Dear colleague,

A switched capacitor cell trades its on-state quality factor against its tuning ratio. The two obey

$$Q_{\rm on}\left(\frac{C_{\max}}{C_{\min}}-1\right)=\frac{1}{\omega R_{\rm on}C_{\rm off}} .$$

The seven problems below build this relation from impedances, carry it into an oscillator tank, and finish with a bank at 5 GHz.

**The model.** A lossless capacitor $C$ is in series with a switch. The closed switch is a resistor $R_{\rm on}$, and the open switch is a lossless capacitor $C_{\rm off}$. All elements are linear, and substrate loss is left out of the model.

**The conventions.** Phasors vary as $e^{j\omega t}$, with $Z=R+jX$ and $Y=1/Z$. For a capacitive one-port with loss,

$$Q=\frac{-X}{R}=\frac{\operatorname{Im}Y}{\operatorname{Re}Y},$$

where the two forms agree because $Y=(R-jX)/|Z|^2$. The series capacitance is $-1/(\omega X)$, and the parallel capacitance is $\operatorname{Im}Y/\omega$. The symbols $C_{\max}$ and $C_{\min}$ denote the series capacitances of the cell with the switch closed and open.

## Problem 1: the closed switch

Find $C_{\max}$ and $Q_{\rm on}$. Then confirm $Q_{\rm on}$ from the energy lost in one period.

**Solution.** The impedance is

$$Z_{\rm on}=R_{\rm on}-\frac{j}{\omega C}.$$

Its reactance is that of $C$ alone, so

$$C_{\max}=C,\qquad Q_{\rm on}=\frac{1}{\omega R_{\rm on}C}.$$

For the energy, let the current be $I_0\cos\omega t$. The charge on the capacitor then has amplitude $I_0/\omega$, and the peak stored energy is $I_0^2/(2\omega^2C)$. The resistor dissipates in one period

$$\int_0^{2\pi/\omega}R_{\rm on}I_0^2\cos^2\omega t\,dt=\frac{\pi R_{\rm on}I_0^2}{\omega}.$$

The ratio of peak stored energy to energy lost per period, times $2\pi$, is

$$2\pi\,\frac{I_0^2}{2\omega^2C}\,\frac{\omega}{\pi R_{\rm on}I_0^2}=\frac{1}{\omega R_{\rm on}C},$$

which is the same $Q_{\rm on}$.

## Problem 2: the open switch

Find $C_{\min}$, and find what fraction of the voltage across the cell appears across the open switch.

**Solution.** Two capacitors in series carry the same current, so their impedances add:

$$Z_{\rm off}=\frac{1}{j\omega C}+\frac{1}{j\omega C_{\rm off}},\qquad C_{\min}=\frac{C\,C_{\rm off}}{C+C_{\rm off}}.$$

The voltage divides in proportion to impedance. The switch therefore takes the fraction

$$\frac{V_{\rm sw}}{V}=\frac{1/C_{\rm off}}{1/C+1/C_{\rm off}}=\frac{C}{C+C_{\rm off}}=1-\frac{C_{\min}}{C_{\max}}.$$

A larger tuning ratio thus puts a larger share of the swing on the open switch.

## Problem 3: the trade-off

(a) Derive the product of $Q_{\rm on}$ and $C_{\max}/C_{\min}-1$.

(b) Let the switch width be $W$, with $R_{\rm on}=r/W$ and $C_{\rm off}=kW$. Show how each factor and the product depend on $W$ and $C$.

(c) Add a wiring capacitance $C_w$, independent of $W$, across the switch. It counts in the open state, and the closed switch is still modelled as $R_{\rm on}$. What happens to the product?

**Solution.** (a) Problems 1 and 2 give

$$\rho\equiv\frac{C_{\max}}{C_{\min}}=\frac{C+C_{\rm off}}{C_{\rm off}}=1+\frac{C}{C_{\rm off}}.$$

Multiplication by $Q_{\rm on}$ cancels $C$:

$$Q_{\rm on}(\rho-1)=\frac{1}{\omega R_{\rm on}C}\,\frac{C}{C_{\rm off}}=\frac{1}{\omega R_{\rm on}C_{\rm off}}\equiv M.$$

No expansion in small loss was made. With series capacitances, the relation is an identity of the model.

(b) The separate factors are

$$Q_{\rm on}=\frac{W}{\omega rC},\qquad \rho-1=\frac{C}{kW}.$$

Both depend on the ratio $C/W$, in opposite directions. Their product is $M=1/(\omega rk)$, which contains neither $W$ nor $C$. You can double the width to double $Q_{\rm on}$, and you then halve $\rho-1$. At fixed $rk$, a doubled frequency halves $M$.

(c) The open-state capacitance becomes $kW+C_w$. The product is now

$$Q_{\rm on}(\rho-1)=\frac{W}{\omega r\,(kW+C_w)}=\frac{1}{\omega r\,(k+C_w/W)}.$$

It rises with $W$ and tends to $1/(\omega rk)$ for $W\to\infty$. Independence of width therefore rests on the premise that the whole of $C_{\rm off}$ scales with $W$.

## Problem 4: one switch between two tank nodes

A differential cell connects two tank nodes through a capacitor $C_1$, a switch of width $W'$ and a second capacitor $C_1$. Compare it with two grounded cells, one at each tank node. Each grounded cell has a capacitor $C_1$ and a switch of width $W$, and the two nodes swing in antiphase. Which $W'$ gives the same impedance between the nodes in both states?

**Solution.** In antiphase the ground current of one grounded cell returns through the other. Between the nodes the two grounded cells are then in series:

$$Z_{\rm on}=\frac{2}{j\omega C_1}+\frac{2r}{W},\qquad Z_{\rm off}=\frac{2}{j\omega C_1}+\frac{2}{j\omega kW}.$$

The differential cell has

$$Z'_{\rm on}=\frac{2}{j\omega C_1}+\frac{r}{W'},\qquad Z'_{\rm off}=\frac{2}{j\omega C_1}+\frac{1}{j\omega kW'}.$$

Both pairs agree for $W'=W/2$. The grounded pair uses a total width $2W$, while the differential cell uses $W/2$, a quarter of it.

The differential cell is the cell of Problem 3 with $C=C_1/2$. Its trade-off product is therefore the same $M$. The saving is in switch width and leaves the limit on $Q_{\rm on}$ and $\rho$ in place.

## Problem 5: what the tank sees

An oscillator tank adds admittances, so its capacitive branches contribute parallel capacitances.

(a) Rewrite the trade-off with the parallel capacitance of the closed cell.

(b) Put a lossless fixed capacitor $C_f$ across the cell. Find the on-state $Q_T$ of the combination, and the trade-off product in the limit $R_{\rm on}\to0$.

**Solution.** (a) Write $q=1/Q_{\rm on}=\omega R_{\rm on}C$. Then

$$Y_{\rm on}=\frac{j\omega C}{1+jq}=\frac{\omega C\,(q+j)}{1+q^2}.$$

The parallel capacitance is $C_{\max}^{\parallel}=C/(1+q^2)$. The open cell is lossless, so its series and parallel capacitances are both $C_{\min}$. From Problem 3, $C/C_{\min}=1+qM$. Hence

$$Q_{\rm on}\left(\frac{C_{\max}^{\parallel}}{C_{\min}}-1\right)=\frac1q\left(\frac{1+qM}{1+q^2}-1\right)=\frac{M-q}{1+q^2}.$$

This tends to $M$ for $q\to0$. At finite loss it lies below $M$, because $q>0$.

(b) The fixed capacitor adds $j\omega C_f$ to the admittance. Therefore

$$Q_T=\frac{C_f+C/(1+q^2)}{qC/(1+q^2)}=Q_{\rm on}\left(1+\frac{C_f}{C_{\max}^{\parallel}}\right).$$

The capacitance ratio of the combination is

$$\rho_T=\frac{C_f+C_{\max}^{\parallel}}{C_f+C_{\min}}.$$

For $R_{\rm on}\to0$ at fixed capacitances, $C_{\max}^{\parallel}\to C$. With $C-C_{\min}=C^2/(C+C_{\rm off})$ and $1/q=MC_{\rm off}/C$, the ratio of the product to $M$ tends to

$$\frac{Q_T(\rho_T-1)}{M}\to\frac{C_{\rm off}(C+C_f)}{C^2}\,\frac{C^2}{(C+C_{\rm off})(C_f+C_{\min})}.$$

The last denominator is $(C+C_{\rm off})C_f+CC_{\rm off}=CC_f+C_{\rm off}(C+C_f)$. So

$$\frac{Q_T(\rho_T-1)}{M}\to\left[1+\frac{1}{C_{\rm off}}\frac{C\,C_f}{C+C_f}\right]^{-1}.$$

The fixed capacitor raises $Q_T$, but it lowers $\rho_T-1$ by a larger factor. The loss in the product is set by the series combination of $C$ and $C_f$, compared with $C_{\rm off}$.

## Problem 6: sizing a binary bank

A bank has $b$ cells with weights $1,2,4,\dots,2^{b-1}$. A cell of weight $m$ has capacitor $mC$ and switch width $mW$.

(a) Find the capacitance and the $Q$ of the bank when the closed cells have total weight $n$.

(b) Find $C$, $C_{\rm off}$ and $W$ of the unit cell for a required all-on $Q_t$ and a required step $d$ in parallel capacitance.

**Solution.** (a) In either state, a cell of weight $m$ has $m$ times the admittance of the unit cell. Let $N=2^b-1$ be the total weight. The bank admittance is $nY_{\rm on}+(N-n)Y_{\rm off}$, and its parallel capacitance is

$$C_{\rm bank}(n)=NC_{\min}+nd,\qquad d=C_{\max}^{\parallel}-C_{\min}.$$

The steps are equal. For $n\ge1$ the quality factor is

$$Q_{\rm bank}(n)=\frac{NC_{\min}+nd}{n\,qC/(1+q^2)}=\frac{NC_{\min}/n+d}{qC/(1+q^2)}.$$

At fixed $\omega$ it falls as $n$ grows. The lowest value is at $n=N$, where it equals $Q_{\rm on}$ of the unit cell. The all-on state therefore sets the requirement $Q_{\rm on}=Q_t$.

(b) The trade-off fixes the ratio, $\rho=1+M/Q_t$. The step is

$$d=C\left(\frac{1}{1+1/Q_t^2}-\frac1\rho\right),$$

which is positive for $MQ_t>1$. Thus

$$C=\frac{d}{\dfrac{1}{1+1/Q_t^2}-\dfrac1\rho},\qquad C_{\rm off}=\frac{C}{\rho-1},\qquad W=\frac{C_{\rm off}}{k}.$$

The quality factor fixes $C/W$, and the step then fixes the absolute size.

## Problem 7: the bank at 5 GHz

A bulk CMOS process is specified by $R_{\rm on}C_{\rm off}=$ 400 fs.

(a) Find $M$ at 5 GHz, and the tuning ratio for $Q_{\rm on}=$ 20, 40 and 80.

(b) Size a four-bit differential bank for an all-on $Q_t=$ 40 and a step of 20 fF between the tank nodes. Take an assumed off-capacitance per width $k=$ 0.8 fF/µm.

(c) The tank has an assumed fixed capacitance $C_f=$ 300 fF between its nodes and a lossless inductor. The all-on state resonates at 5 GHz. Find the tuning range and the capacitive $Q_T$.

**Solution.** (a) The angular frequency is $\omega=2\pi f$, and

$$M=\frac{1}{2\pi f\,R_{\rm on}C_{\rm off}}$$

equals **79.6**. The ratio follows from $\rho=1+M/Q_{\rm on}$, and the share of the swing on the open switch is $1-1/\rho$:

| $Q_{\rm on}$ | $C_{\max}/C_{\min}$ | $V_{\rm sw}/V$ |
|---|---|---|
| 20 | 4.98 | 0.799 |
| 40 | 2.99 | 0.665 |
| 80 | 1.99 | 0.499 |

In each row, $Q_{\rm on}$ times $C_{\max}/C_{\min}-1$ returns $M$. No choice of width or capacitor in this model moves a cell off this curve.

The step from $M$ to the tuning ratio, $\rho=1+M/Q_{\rm on}$, is plotted against $Q_{\rm on}$ at 2.5 GHz, 5 GHz and 10 GHz, with $R_{\rm on}C_{\rm off}$ held at 400 fs. The three rows of the table lie on the middle curve. At any given $Q_{\rm on}$, doubling the frequency halves $\rho-1$.

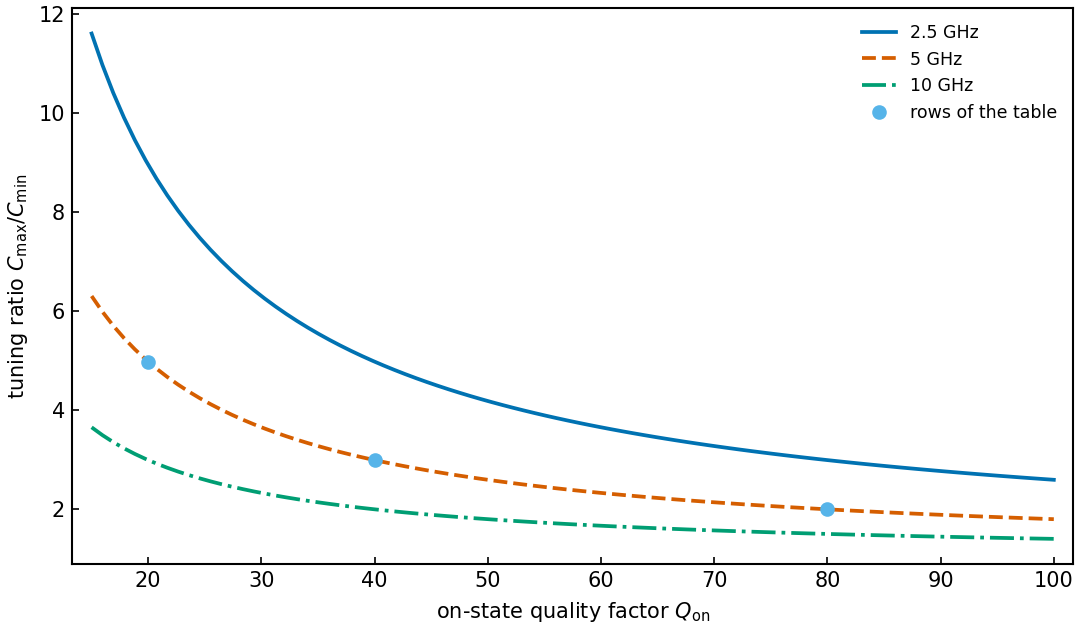

(b) With $\rho=$ 2.99, the formulas of Problem 6 give the unit cell:

- The series capacitance is $C=$ 30.1 fF. By Problem 4, each of the two capacitors is $C_1=2C=$ 60.2 fF.
- The switch has $C_{\rm off}=$ 15.1 fF and width $W=$ 18.9 µm.
- Its on-resistance is $R_{\rm on}=$ 26.5 Ω, from the specified product.

The values of $C$, $C_{\rm off}$ and $R_{\rm on}$ follow from the stated requirements. The width also rests on the assumed $k$.

Four bits give $N=15$ unit weights. The bank runs from 151 fF with all switches open to 451 fF with all closed.

(c) The total capacitance runs from 451 fF to 751 fF, a ratio $\rho_T=$ 1.67. Resonance, taken as zero total susceptance, requires $\omega^2LC_T=1$. The all-on state at 5 GHz then needs $L=$ 1.35 nH. With all switches open the tank resonates at

$$f_{\rm high}=f\sqrt{\rho_T},$$

which is 6.45 GHz.

At 5 GHz the all-on capacitive quality factor is $Q_T=Q_t(1+C_f/C_{\rm bank})$, with $C_{\rm bank}$ the all-on value. This gives 66.6, and the tank-level product $Q_T(\rho_T-1)$ is 44.3. The limit formula of Problem 5, with the whole bank treated as one cell of weight 15, gives 44.3. The two agree within one percent.

The tank-level product lies below the cell limit $M=$ 79.6 because of $C_f$. To recover part of the difference at fixed bank size, you reduce $C_f$. To raise the limit itself at 5 GHz, you need a smaller $R_{\rm on}C_{\rm off}$.